# Factorised quadruples and the origin of EPV terms

## Premises and statement

**Conventions.** The Hamiltonian $H$ has one- and two-electron terms, and the spin orbitals are real and orthonormal. Labels $i,j,k,l$ are occupied in the reference determinant $\Phi_0$, and $a,b,c,d$ are empty. Integrals are in physicists' notation, $\langle kl\Vert cd\rangle=\langle kl|cd\rangle-\langle kl|dc\rangle$. A double is $D_\mu=\tau_\mu\Phi_0$, with $\tau_\mu=a^\dagger b^\dagger j\,i$ and $\mu=(i<j,\ a<b)$; a second one is $\nu=(k<l,\ c<d)$. The amplitudes $c_\mu=c_{ij}^{ab}$ are antisymmetric in each pair of labels, so

$$T_2=\sum_\mu c_\mu\tau_\mu=\tfrac14\sum_{ijab}c_{ij}^{ab}\,a^\dagger b^\dagger j\,i .$$

**Where the quadruples enter.** Take $\Psi=(1+T_2+C_4+\dots)\Phi_0$, with singles and triples set to zero, and write $Q=C_4\Phi_0$ for the quadruples. Let $E_0=\langle\Phi_0|H|\Phi_0\rangle$ and $E=E_0+E_{\rm corr}$. Since $H$ changes at most two spin orbitals, projecting $H\Psi=E\Psi$ on $\Phi_0$ and on $D_\mu$ gives

$$E_{\rm corr}=\sum_\nu e_\nu,\qquad e_\nu=\langle kl\Vert cd\rangle\,c_{kl}^{cd},\tag{1}$$

$$\langle ij\Vert ab\rangle+\sum_\nu\langle D_\mu|H-E_0|D_\nu\rangle c_\nu+\langle D_\mu|H|Q\rangle=E_{\rm corr}\,c_\mu .\tag{2}$$

**What is to be shown.** With the Sinanoğlu factorisation $C_4=\tfrac12T_2^2$, the element $\langle D_\mu|H|Q\rangle$ is quadratic in the amplitudes. Its *direct-product part* consists of the monomials that contain $c_\mu$; call the rest $R_\mu$. Write $\nu\sim\mu$ when the two doubles share at least one spin orbital, the case $\nu=\mu$ included, and define the exclusion-principle-violating (EPV) sum

$$\mathrm{EPV}_\mu=\sum_{\nu\sim\mu}e_\nu .\tag{3}$$

The result is

$$\langle D_\mu|H|Q\rangle=c_\mu\,(E_{\rm corr}-\mathrm{EPV}_\mu)+R_\mu .\tag{4}$$

Inserted in (2), it cancels $E_{\rm corr}c_\mu$ and leaves

$$\langle ij\Vert ab\rangle+\sum_\nu\langle D_\mu|H-E_0|D_\nu\rangle c_\nu+R_\mu=\mathrm{EPV}_\mu\,c_\mu .\tag{5}$$

## First derivation: counting determinants

**Which quadruples couple to a given double.** By the Slater–Condon rules, a determinant that couples to $D_\mu$ differs from it in at most two spin orbitals. A quadruple must therefore have the holes $i,j$ and the particles $a,b$ among its own. Its other four labels form a double $\nu$ that shares no label with $\mu$, and each such $\nu$ gives one quadruple,

$$\tau_\mu\tau_\nu\Phi_0=a^\dagger b^\dagger c^\dagger d^\dagger\,l\,k\,j\,i\,\Phi_0 .$$

Call its coefficient $c_{ijkl}^{abcd}$.

**Why no extra sign appears.** The operators $\tau_\mu$ and $\tau_\nu$ commute, so this determinant is $\tau_\nu D_\mu$. It arises from $D_\mu$ by the replacement $kl\to cd$, and the matrix element is $\langle kl\Vert cd\rangle$. Hence

$$\langle D_\mu|H|Q\rangle=\sum_{\nu\not\sim\mu}\langle kl\Vert cd\rangle\,c_{ijkl}^{abcd}.\tag{6}$$

**One coefficient is eighteen products.** In $\tfrac12T_2^2$ the first factor takes two of the four holes and two of the four particles, in $6\times6=36$ ways. Each product occurs twice, which cancels the $\tfrac12$ and leaves 18. Restoring the operators to the order above gives each product the parity of its hole permutation times that of its particle permutation. With $P(ab)f=f-f(a\leftrightarrow b)$,

$$\begin{aligned}c_{ijkl}^{abcd}={}&c_{ij}^{ab}c_{kl}^{cd}+c_{ij}^{cd}c_{kl}^{ab}-P(ab)P(cd)\,c_{ij}^{ac}c_{kl}^{bd}\\&-P(ij)P(kl)\,c_{ik}^{ab}c_{jl}^{cd}+P(ij)P(kl)P(cd)\,c_{ik}^{ac}c_{jl}^{bd}.\end{aligned}\tag{7}$$

The groups hold $1+1+4+4+8$ products. All eight labels are distinct, so $c_\mu$ occurs in the first product and in none of the other 17. Those 17, inserted in (6), make up $R_\mu$.

**Completing the sum.** The first product contributes

$$c_\mu\sum_{\nu\not\sim\mu}e_\nu=c_\mu\Big(\sum_\nu e_\nu-\sum_{\nu\sim\mu}e_\nu\Big)=c_\mu\,(E_{\rm corr}-\mathrm{EPV}_\mu),$$

which proves (4).

**What is violated.** For $\nu\sim\mu$ the product $\tau_\mu\tau_\nu$ would empty or fill one spin orbital twice, so it is zero. The quadruples therefore supply $c_\mu E_{\rm corr}$ with these terms missing. The EPV shift in (5) is the piece of the right side of (2) that finds no partner to cancel it.

## Second derivation: contractions and inclusion–exclusion

**No quadruple is listed here.** Write

$$\langle D_\mu|H|Q\rangle=\tfrac12\langle\Phi_0|\,i^\dagger j^\dagger b\,a\;H\,T_2^2\,|\Phi_0\rangle$$

and apply Wick's theorem with $\Phi_0$ as vacuum, leaving every sum unrestricted. The two factors $T_2$ hold eight quasiparticle creators, which have no contractions among themselves. The bra absorbs four. The other four require the term $\tfrac14\sum_{klcd}\langle kl\Vert cd\rangle\,k^\dagger l^\dagger d\,c$ of $H$.

**Weights and signs.** Each external label $i,j,a,b$ attaches to one of the two factors $T_2$, in $2^4=16$ ways. Exchanging the factors cancels the $\tfrac12$ and leaves eight classes. Within each $T_2$, the $2\times2$ orders of attachment are equal by antisymmetry and cancel its $\tfrac14$. The $\tfrac14$ of $H$ remains, doubled for each of the pairs $kl$ and $cd$ that is split between the amplitudes. The contraction giving $c_{ij}^{ab}c_{kl}^{cd}$ is positive, and each interchange of two labels reverses the sign.

**The disconnected class.** With all four external labels on one amplitude, the other closes on $H$:

$$c_{ij}^{ab}\cdot\tfrac14\sum_{klcd}\langle kl\Vert cd\rangle c_{kl}^{cd}=c_\mu E_{\rm corr}.\tag{8}$$

This is the whole correlation energy, so the EPV term has to come from the seven connected classes.

**Finding $c_\mu$ in the connected classes.** For a set $X$ of external labels, let $S(X)$ be the sum of $e_\nu$ over all doubles that contain every label of $X$. For example,

$$S(j)=\tfrac12\sum_{lcd}\langle jl\Vert cd\rangle c_{jl}^{cd},\qquad S(jb)=\sum_{ld}\langle jl\Vert bd\rangle c_{jl}^{bd},\qquad S(ijab)=e_\mu .$$

Each product in the table is multiplied by $\langle kl\Vert cd\rangle$ and summed over all $k,l,c,d$. An amplitude becomes $\pm c_\mu$ when its summed labels take the external values it lacks. The last three columns give the resulting coefficient of $c_\mu$.

| Class | Product | First factor is $\pm c_\mu$ | Second factor is $\pm c_\mu$ | Both are |
|---|---|---|---|---|
| 1 | $+\tfrac14c_{ij}^{cd}c_{kl}^{ab}$ | $+S(ab)$ | $+S(ij)$ | $+e_\mu$ |
| 2 | $+c_{ik}^{ac}c_{jl}^{bd}$ | $+S(jb)$ | $+S(ia)$ | $+e_\mu$ |
| 3 | $-c_{jk}^{ac}c_{il}^{bd}$ | $+S(ib)$ | $+S(ja)$ | $+e_\mu$ |
| 4 | $-\tfrac12c_{ik}^{ab}c_{jl}^{cd}$ | $-S(j)$ | $-S(iab)$ | $-e_\mu$ |
| 5 | $+\tfrac12c_{jk}^{ab}c_{il}^{cd}$ | $-S(i)$ | $-S(jab)$ | $-e_\mu$ |
| 6 | $-\tfrac12c_{ij}^{ac}c_{kl}^{bd}$ | $-S(b)$ | $-S(ija)$ | $-e_\mu$ |
| 7 | $+\tfrac12c_{ij}^{bc}c_{kl}^{ad}$ | $-S(a)$ | $-S(ijb)$ | $-e_\mu$ |

**One row worked out.** In class 4, setting $k=j$ makes the first factor $c_\mu$ and gives $-c_\mu S(j)$. The second factor is $\pm c_\mu$ for $l=i$ with $cd=ab$ or $ba$. These two choices are equal and together give

$$c_\mu\sum_k\langle ki\Vert ab\rangle c_{ik}^{ab}=-c_\mu S(iab).$$

Imposing both conditions gives $-c_\mu e_\mu$.

**The missing fifteenth set.** The two middle columns of coefficients contain each of the 14 nonempty proper subsets of $\{i,j,a,b\}$ once, with sign $(-1)^{|X|}$. Terms in which both factors are $\pm c_\mu$ have been counted twice, so the last column must be subtracted once. It sums to $-e_\mu$, and subtracting it adds $S(ijab)$. The connected terms containing $c_\mu$ thus total

$$c_\mu\sum_{X\neq\emptyset}(-1)^{|X|}S(X).\tag{9}$$

**Why "any shared label" counts once.** A double that shares $m\ge1$ labels with $\mu$ appears in $S(X)$ for every nonempty subset of those labels. Its weight in (9) is

$$\sum_{r=1}^m(-1)^r\binom mr=(1-1)^m-1=-1 .$$

A double that shares no label does not appear. So (9) equals $-c_\mu\mathrm{EPV}_\mu$. Adding (8) and the monomials free of $c_\mu$ proves (4) again.

**The origin, seen from this side.** The disconnected term (8) contains the Pauli-forbidden products with $\nu\sim\mu$, and the connected terms contain them with the opposite sign. Once (8) has cancelled the right side of (2), the connected copies remain.

## Beryllium, $1s^2\,2s^2$

**What the shift contains.** With four electrons, a quadruple empties both shells. For $\mu=(2s^2\to ab)$, a double sharing no label must be $1s^2\to cd$ with $c,d$ different from $a,b$. Hence $\mathrm{EPV}_\mu$ contains all $2s^2$ contributions to (1), all intershell $1s\,2s$ contributions, and those $1s^2$ contributions that use $a$ or $b$.

**A model with eight determinants.** Keep $\Phi_0$, one core double $1s^2\to u^2$ into a further virtual orbital $u$, three valence doubles $2s^2\to2p_x^2,\,2p_y^2,\,2p_z^2$, and the three simultaneous core and valence excitations. Index the shells by $p=1,2$, with $n_1=1$ and $n_2=3$ doubles. The assumed couplings to $\Phi_0$ are $K_1$ = 15 eV and $K_2$ = 1.5 eV. The assumed diagonal elements of $H-E_0$ are $\Delta_1$ = 300 eV and $\Delta_2$ = 7 eV, and $\Delta_1+\Delta_2$ for the quadruples. Different determinants of equal excitation rank are assumed uncoupled. The numbers below belong to this model.

**Solving it.** Give the three valence doubles a common amplitude $c_2$ and the core double $c_1$. Each quadruple then has the single product $c_1c_2$, so $R_\mu=0$. The valence doubles share their holes with each other and no label with the core double. For either shell, $\mathrm{EPV}_\mu$ is therefore its own pair energy $\varepsilon_p=n_pK_pc_p$. Equation (5) becomes $K_p+\Delta_pc_p=\varepsilon_pc_p$, with the lower root

$$\varepsilon_p=\tfrac12\Big(\Delta_p-\sqrt{\Delta_p^2+4n_pK_p^2}\Big).$$

This gives $\varepsilon_1$ = −0.748 eV and $\varepsilon_2$ = −0.859 eV. For a valence double, $c_2$ = −0.191, and the direct-product part is $c_2(E_{\rm corr}-\varepsilon_2)=c_2\varepsilon_1$ = 0.143 eV.

**Three shifts compared.** With a general shift $s_p$ on the right side of (5), the pair energies are $-n_pK_p^2/(\Delta_p-s_p)$.

| Treatment | Shift $s_p$ | $E_{\rm corr}$ (eV) |
|---|---|---|
| Doubles CI, $Q=0$ | $E_{\rm corr}$ | −1.537 |
| Direct product with EPV omitted | $0$ | −1.714 |
| Equation (5) | $\varepsilon_p$ | −1.607 |
| Lowest eigenvalue of the $8\times8$ matrix | none | −1.607 |

Doubles CI lies above the eigenvalue, and omitting EPV puts the energy below it. Equation (5) reproduces it because the model matrix is a sum of independent core and valence parts, whose ground state is a product.

The valence excitation energy $\Delta_2$ is varied in the figure, with $K_1$ = 15 eV, $K_2$ = 1.5 eV and $\Delta_1$ = 300 eV held fixed, and each correlation energy is measured from the result $\varepsilon_1+\varepsilon_2$ of (5), which is exact in this model. Doubles CI stays above it over the whole range, and omitting EPV stays below it. Both errors grow as $\Delta_2$ falls, the one from omitting EPV more steeply.

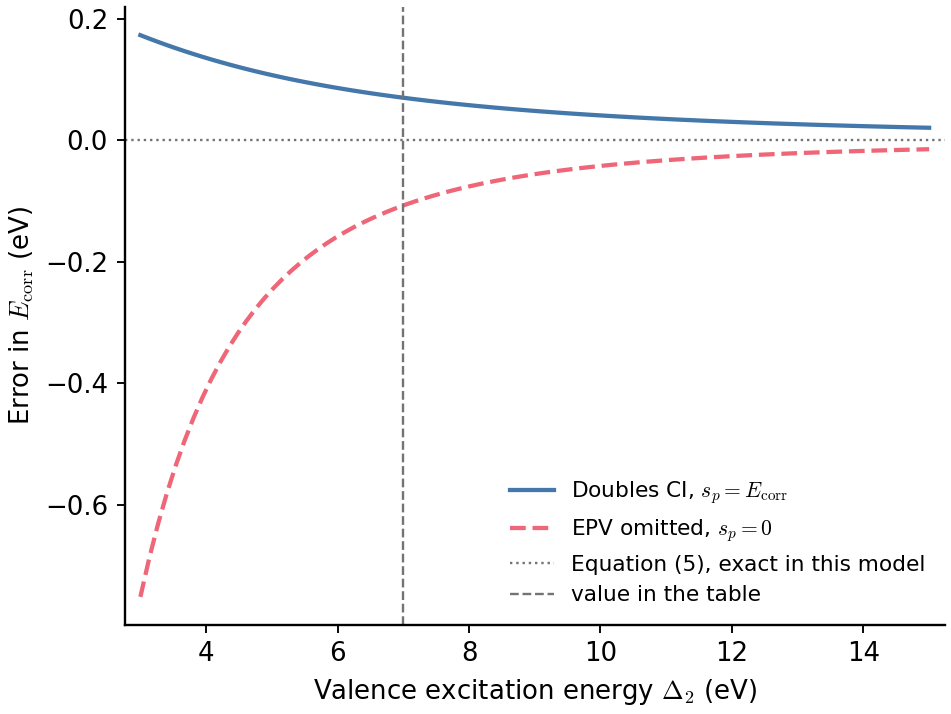

## What each route assumes

**Both routes** use a two-electron Hamiltonian, orthonormal orbitals, a reference with nonzero weight in $\Psi$, vanishing singles and triples, and $C_4=\tfrac12T_2^2$. Neither uses the Hartree–Fock condition or small amplitudes. The division into direct-product part and $R_\mu$ is defined in the chosen spin orbitals.

**The first route** rests on the Slater–Condon rules and enforces the exclusion principle term by term, through the restricted sum. Equation (6) holds for any $C_4$. Factorisation enters at (7), as a relation between coefficients, and the EPV shift follows from its first product alone.

**The second route** rests on Wick's theorem for a determinantal vacuum and uses the operator product $T_2^2$ from the start. It enforces the exclusion principle by cancellation between unrestricted sums. It needs antisymmetric amplitudes and all seven connected classes, since each supplies two of the sets in (9).

**Neither route removes $R_\mu$.** Keeping it makes (5) the coupled-cluster doubles equation, because $1+T_2+\tfrac12T_2^2$ is the part of $e^{T_2}$ that the projections reach. Setting $R_\mu=0$ is a further premise. It gives a coupled-pair equation in which the EPV shift is the sole remaining term nonlinear in the amplitudes.